# Finite k-spacing in the Raman tensor

## Where the assumption enters

The static Raman tensor of silicon is a third-order response, $R=\partial\alpha/\partial\tau$. Here $\alpha$ is the polarisability per cell and $\tau$ is the relative displacement of the two sublattices. Take independent electrons of charge $-e$ in an insulator at zero temperature, with Bloch Hamiltonian $H_k$. The projector $P_k$ onto the occupied bands is gauge invariant: the phases of the Bloch states cancel in it.

A static field $\mathcal E$ adds $e\mathcal E r$ to the Hamiltonian. For a lattice-periodic operator $A$, the commutator $[r,A]$ has the Bloch form $i\partial_kA_k$. A stationary state therefore obeys, order by order,

$$[H,P]+ie\mathcal E\,\partial_kP=0 .$$

With superscripts for derivatives at $\mathcal E=\tau=0$,

$$[H,P^{\mathcal E}]=-ie\,\partial_kP,\qquad [H,P^{\mathcal E\tau}]+[H^\tau,P^{\mathcal E}]=-ie\,\partial_kP^\tau .$$

The field thus enters through k-derivatives of the gauge-invariant $P$ and $P^\tau$. **The assumption is that k is continuous**, so that these are true derivatives.

The analytic route keeps this assumption. At each k it solves the Sternheimer equation $[H,\partial_kP]=-[\partial_kH,P]$ and its $\tau$-derivative, a second-order Sternheimer equation, subject to $P^2=P$. We drop the assumption by using differences between mesh points instead.

## A two-band model

Take a chain of period $a$ with two equally spaced orbitals per cell. With $\kappa=ka$ and Pauli matrices $\sigma_x,\sigma_y$,

$$H=\tfrac12\left[E_g\cos\tfrac\kappa2\,\sigma_x+W\sin\tfrac\kappa2\,\sigma_y\right]=\tfrac\Delta2\left(\cos\theta\,\sigma_x+\sin\theta\,\sigma_y\right).$$

The transition energy $\Delta$ runs from the direct gap $E_g>0$ to $W>E_g$. With primes for $\kappa$-derivatives,

$$\Delta^2=E_g^2\cos^2\tfrac\kappa2+W^2\sin^2\tfrac\kappa2,\qquad g\equiv\theta'=\frac{E_gW}{2\Delta^2}.$$

Let $\tau$ change $E_g$ at fixed $W$ and fixed orbital positions. The factor $dE_g/d\tau$ then cancels from relative errors in $R$.

The valence and conduction states are $|v\rangle=(1,-e^{i\theta})/\sqrt2$ and $|c\rangle=(1,e^{i\theta})/\sqrt2$, so $\langle c|P'|v\rangle=-ig/2$. The first-order equation mixes $|c\rangle$ into $|v\rangle$ with amplitude $\epsilon=-e\mathcal Eag/(2\Delta)$, which changes the energy by $-\Delta|\epsilon|^2$ per spin. Equating the total for both spins to $-\alpha\mathcal E^2/2$ gives

$$\alpha=e^2a^2I_2,\qquad I_n=\langle g^n/\Delta\rangle ,$$

where the brackets denote the Brillouin-zone average.

## Dropping the assumption

Use $N$ points $\kappa_j=jh$ with $h=2\pi/N$, and define $\delta_\pm=\pm[\theta(\kappa\pm h)-\theta(\kappa)]$. Each of the two schemes below replaces $g$ in $\alpha$ by a mesh value $g_h$. We define its $R$ as the $\tau$-derivative of that $\alpha$.

**Discretisation after perturbation expansion (DAPE).** Replace $P'$ in the first-order equation by $(P_{\kappa+h}-P_{\kappa-h})/2h$. Since $\langle c|P_{\kappa\pm h}|v\rangle=\mp\tfrac i2\sin\delta_\pm$,

$$g_h=\frac{\sin\delta_++\sin\delta_-}{2h}.$$

**Perturbation expansion after discretisation (PEAD).** Write the field energy per spin as $e\mathcal Ea\varphi/2\pi$, with the Berry phase $\varphi=-\mathrm{Im}\sum_j\ln\langle v_j|v_{j+1}\rangle$. An admixture $\epsilon$ at one point changes $\varphi$ by $hg_h\,\mathrm{Re}\,\epsilon$ to first order, with

$$g_h=\frac{\tan(\delta_+/2)+\tan(\delta_-/2)}{h}.$$

Minimising $\Delta|\epsilon|^2+e\mathcal Eag_h\,\mathrm{Re}\,\epsilon$ returns the earlier amplitude with $g_h$ in place of $g$.

Inserting $\delta_\pm=hg\pm h^2g'/2+h^3g''/6+\dots$ gives, for both schemes,

$$g_h=g+h^2\left(\tfrac16g''+\beta g^3\right)+O(h^4),$$

with $\beta=-1/6$ for DAPE and $\beta=1/12$ for PEAD.

## The first correction

Replacing the zone average by a mesh sum adds no power of $h$. The integrands are periodic and analytic up to the zeros of $\Delta$, at $|\mathrm{Im}\,\kappa|=\gamma=2\,\mathrm{artanh}(E_g/W)$. By the trapezoidal-rule theorem, the summation error is $O(e^{-\gamma_1N})$ for any $\gamma_1<\gamma$. The analytic route, which uses $g$ itself, therefore converges exponentially.

For the difference schemes, squaring $g_h$ gives

$$\delta I_2=h^2\left[\tfrac13\langle gg''/\Delta\rangle+2\beta I_4\right]+O(h^4).$$

Direct differentiation shows that $g''=3g'^2/(2g)+g/2-2g^3$. Multiply this by $g^{3/2}$, average, and use integration by parts, $\langle g^{3/2}g''\rangle=-\tfrac32\langle g^{1/2}g'^2\rangle$, to eliminate $g'^2$. Because $1/\Delta\propto g^{1/2}$, the result is $\langle gg''/\Delta\rangle=I_2/4-I_4$. Differentiating $\delta I_2$ with respect to $E_g$ then yields

$$\boxed{\frac{\delta R}{R}=Ch^2+O(h^4),\qquad C=\frac1{12}-bQ,\qquad Q=\frac{\partial I_4/\partial E_g}{\partial I_2/\partial E_g}}$$

where $b=1/3-2\beta$ equals $2/3$ for DAPE and $1/6$ for PEAD. The schemes share the same limit and order of error, but their coefficients differ.

For $E_g\ll W$, put $x=W\kappa/(2E_g)$, so that $\Delta\to E_g\sqrt{1+x^2}$. Then $I_2\to W/(3\pi E_g^2)$ and $I_4\to2W^3/(35\pi E_g^4)$, giving $Q\to\tfrac{12}{35}(W/E_g)^2$. In this limit the mesh needed for a given accuracy grows as $W/E_g$.

## Size with silicon's direct gap

Take $E_g$ = 3.35 eV, the compiled direct gap of Si (Tiago 2004), and an assumed $W$ = 10 eV. The following numbers belong to this model, not to bulk silicon.

Quadrature gives $Q$ = 3.19, so $C$ = −2.04 for DAPE and $C$ = −0.448 for PEAD. The exponential rate is $\gamma$ = 0.697. The table lists $\delta R/R$ in percent, comparing $Ch^2$ with the full mesh sums.

| $N$ | DAPE, $Ch^2$ | DAPE, full | PEAD, $Ch^2$ | PEAD, full | Analytic |
|---|---|---|---|---|---|
| 16 | −31.5 | −25.3 | −6.91 | −5.89 | 0.49 |
| 24 | −14.0 | −12.6 | −3.07 | −2.84 | 0.0047 |
| 32 | −7.87 | −7.42 | −1.73 | −1.65 | 3.5 × 10⁻⁵ |

Both difference schemes underestimate $|R|$ on these meshes. According to the $h^2$ term, an accuracy of 1% requires about 90 points along the field with DAPE and 42 with PEAD. The analytic route already meets that target with 16 points.

The relative error $|\delta R/R|$ is plotted on a logarithmic scale against $N$ for $E_g$ = 3.35 eV and $W$ = 10 eV, with curves for $|C|h^2$ and points for the full mesh sums. The sums of both difference schemes approach their curves from below, and the curves fall only as $1/N^2$, crossing the 1% line near $N$ = 42 for PEAD and 90 for DAPE. The error of the analytic route starts below that line and falls exponentially.

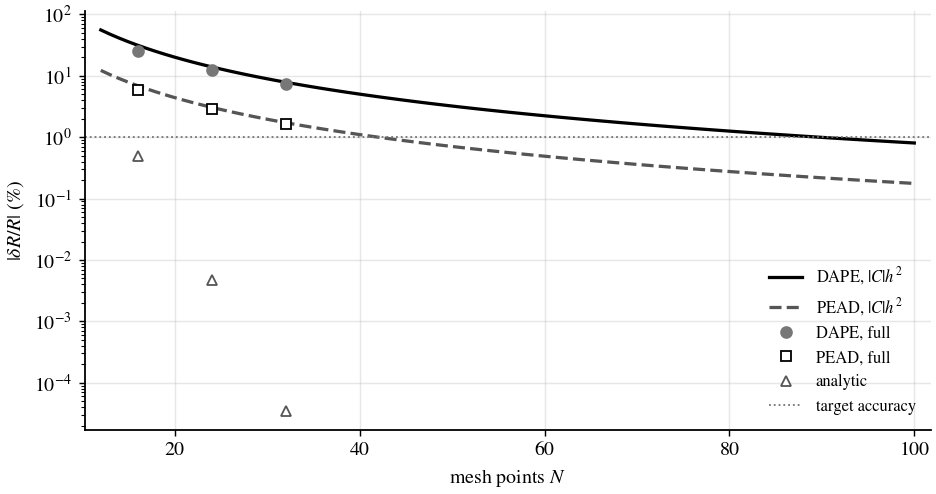

